WORKING NOTES: SULFUR REACHING A COATED SILVER PAD

An immersion silver pad lies under a polyurethane coating of thickness L = 25 µm, and a sulfur gas is admitted outside at t = 0. I want Q(t), the amount of gas that has reached unit silver area by time t.

Premises and conventions

I measure x from the outer face of the coating (x = 0) to the silver (x = L). The problem is one-dimensional. The coating starts clean, its diffusivity D is constant, and it neither binds nor consumes the gas. Outside, the gas is ideal and its partial pressure p is held constant.

The outer face obeys Henry's law with solubility S, so the concentration just inside it is

c₀ = S p.

S is in mol/(m³ Pa), p in Pa and c in mol/m³. The silver is a perfect sink: c(L, t) = 0 for all t > 0, and the growing sulfide adds no resistance. The flux J into the silver is counted positive towards it.

I also need the gas concentration outside the coating, g = p/(RT). The ratio of the concentrations on the two sides of the outer face is then a pure number:

σ = c₀/g = S R T.

The shape of the delay

With ξ = x/L, θ = Dt/L² and u = c/c₀, the diffusion equation ∂c/∂t = D ∂²c/∂x² becomes ∂u/∂θ = ∂²u/∂ξ². The conditions are u = 1 at ξ = 0, u = 0 at ξ = 1, and u = 0 inside the coating at the start.

The steady profile is 1 − ξ. Its sine series on 0 < ξ < 1 is (2/π) Σ sin(nπξ)/n, with n running from 1 to ∞ here and below. Each sine decays at its own rate n²π², so for θ > 0

(1) u = 1 − ξ − (2/π) Σ (1/n) sin(nπξ) exp(−n²π²θ).

The slope at the silver gives the scaled flux

(2) F(θ) = −∂u/∂ξ at ξ = 1 = 1 + 2 Σ (−1)ⁿ exp(−n²π²θ).

F tends to 1 at long times. I integrate it from a small positive start ε and let ε go to 0. Since Σ (−1)ⁿ⁺¹/n² = π²/12, the result is

(3) ∫F dθ = θ − 1/6 + r(θ), with r(θ) = (2/π²) Σ (−1)ⁿ⁺¹ exp(−n²π²θ)/n².

The terms of r alternate in sign and shrink in size, so r lies between 0 and its first term:

(4) 0 < r(θ) < (2/π²) exp(−π²θ).

Hence r vanishes as θ grows. What remains is to restore the units, which means finding the steady flux J∞ that multiplies F.

WRONG ATTEMPT: the prefactor below is false

W1. I combine diffusivity and solubility into a permeability. In the form that belongs to gas concentrations it is P = D S R T = Dσ, an area per time.

W2. The gas dissolves at the outer face, where its concentration is c₀ = S p.

W3. The silver holds the concentration at zero on the far side, so the steady flux is J∞ = P c₀/L.

W4. Putting in P and c₀ gives J∞ = D S² R T p/L.

W5. Multiplying the integral in (3) by J∞L²/D and dropping r at long times gives

Q_wrong → (D S² R T p/L)(t − L²/(6D)).

This is the wrong answer. Its units are in order, because the surplus factor S R T is a pure number. A check of units therefore passes it.

The symptom

I ask what concentration profile would carry the flux of W4. In the steady state the flux is the same at every depth, so Fick's law makes the profile a straight line of slope −J∞/D. Starting from c₀ at the outer face, it reaches the silver at

c(L) = c₀ − J∞L/D = c₀ − σc₀ = (1 − σ)c₀.

The perfect sink requires zero there. For σ > 1 the wrong flux demands a negative concentration at the silver. For σ < 1 it leaves gas standing at a surface that was supposed to remove it. The contradiction disappears at σ = 1, so a trial calculation with σ set to 1 could not reveal the slip.

Now the numbers. I take T = 300 K and p = 1 Pa as given conditions. For the coating I use a model with assumed D = 10⁻¹² m²/s and assumed S = 2 × 10⁻³ mol/(m³ Pa). All numerical results below belong to this model coating. They give

σ = 4.99,
c₀ = 0.00200 mol/m³,
c(L) from the wrong flux = −0.00798 mol/m³.

The last value is negative, so the wrong attempt fails its own boundary condition.

The faulty line

The faulty line is W3. P already contains the solubility, which carries the gas from the outside concentration g to the inside concentration c₀. Multiplying P by c₀ dissolves the gas a second time.

Two pairings are consistent, and they agree:

D with the inside concentration: J∞ = D c₀/L = D S p/L.
P with the outside concentration: J∞ = P g/L = (D S R T)(p/(RT))/L = D S p/L.

If I use the pressure form of the permeability, D S, its partner is p, and the flux is again (D S)p/L. In each form S appears once.

Mended derivation

This time I keep c in its own units and get the prefactor and the delay from one balance. I define the weighted content of the coating,

M(t) = ∫ x c dx, from x = 0 to L.

I differentiate in time, insert the diffusion equation and integrate by parts:

dM/dt = D ∫ x (∂²c/∂x²) dx
= D L (∂c/∂x at x = L) − D [c(L, t) − c(0, t)].

At the silver, D ∂c/∂x = −J. The boundary concentrations are c(L, t) = 0 and c(0, t) = c₀. Therefore

dM/dt = −L J + D c₀.

I solve for J and integrate from the clean start, where M = 0:

(5) Q(t) = D c₀ t/L − M(t)/L.

The first term is the uptake the silver would have had if the steady flux had run from t = 0. The second is the shortfall caused by filling the coating.

To find M, I multiply (1) by ξ and integrate. The steady part gives ∫ ξ(1 − ξ) dξ = 1/6. Each sine gives ∫ ξ sin(nπξ) dξ = (−1)ⁿ⁺¹/(nπ). Thus

M = c₀L² [1/6 − r(θ)],

with the same r as in (3). Substituting this and c₀ = S p into (5),

(6) Q(t) = (D S p/L)(t − L²/(6D)) + S p L r(Dt/L²).

By (4) the last term vanishes as t → ∞, so the required result is

Q(t) → (D S p/L)(t − L²/(6D)).

What the delay means

The time L²/(6D) is where the long-time straight line, extended backwards, meets Q = 0. It is not a period during which the silver stays clean. At t = L²/(6D) the first term of (6) is zero but r is positive, and some gas has already arrived. Evaluating the series at θ = 1/6 gives

Q = 0.0390 S p L = 1.95 × 10⁻⁹ mol/m².

The solubility sets the slope of the line and leaves the delay alone. Doubling L halves the slope and makes the delay four times as long.

θ = Dt/L² runs along the horizontal axis, and the full uptake (6) and its long-time line are plotted in units of S p L, so no property of the coating has to be fixed. The line crosses zero at θ = 1/6, where the full uptake is already positive. As θ grows further, the two curves merge.

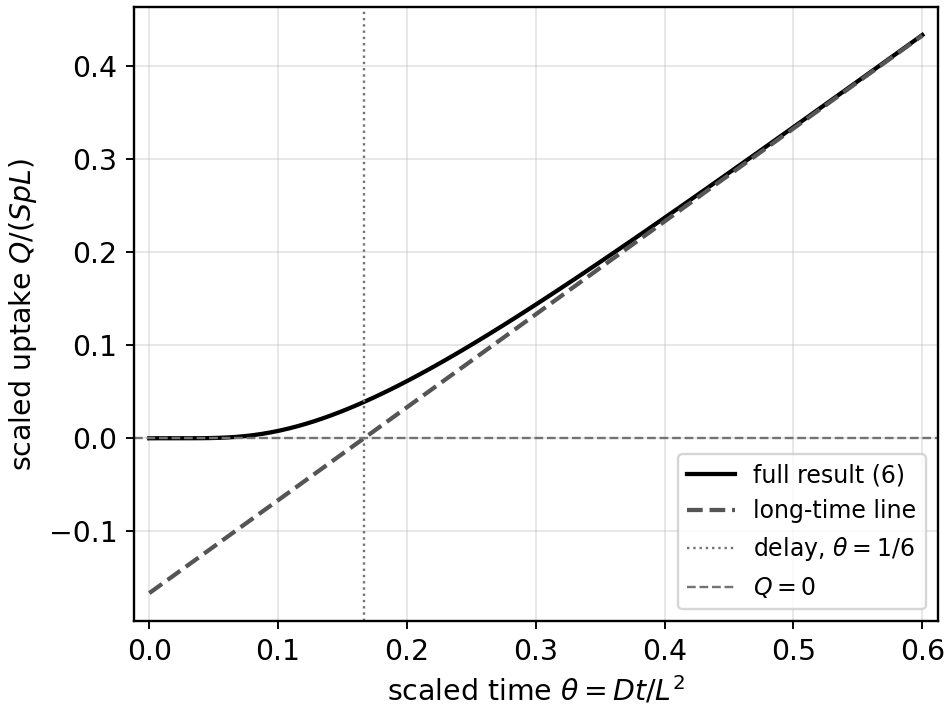

Size of the error on this pad

For the model coating the delay is L²/(6D) = 104 s. The wrong attempt has the same delay, so a comparison of delays cannot expose it. The steady fluxes differ:

right: D S p/L = 8.00 × 10⁻¹¹ mol/(m² s)
wrong: D S² R T p/L = 3.99 × 10⁻¹⁰ mol/(m² s)

After a given exposure of 600 s, the two long-time lines give

right: Q = 3.97 × 10⁻⁸ mol/m²
wrong: Q = 1.98 × 10⁻⁷ mol/m²

The wrong uptake is too large by a factor σ = 4.99, an excess of 399 percent. The term dropped from (6) cannot account for this. By (4), at this exposure it is less than a fraction 2.0 × 10⁻⁵ of the right value.

The slip also spoils a lifetime estimate. Suppose the pad is allowed to receive Qₘ = 10⁻⁶ mol/m², a limit given for this exercise. Solving the right long-time line for the time gives

tₘ = L²/(6D) + QₘL/(D S p) = 1.26 × 10⁴ s.

The wrong line gives

L²/(6D) + QₘL/(σ D S p) = 2610 s.

The factor σ divides the second term and leaves the delay unchanged, so the ratio of the two lifetimes is 4.83, smaller than σ. For a required exposure of 7200 s, the right line keeps the pad within its limit, while the wrong line rejects it.

Comparisons between coatings suffer too. If I halve S and keep D, L, p and T, the right uptake falls to one half. The wrong one falls to one quarter, because it contains S². The slip therefore exaggerates the benefit of a less soluble coating, and it does so whether σ is above or below 1.

The check I keep beside the formula is the concentration at the silver: c₀ − J∞L/D must be zero. With J∞ = D S p/L and c₀ = S p, it is.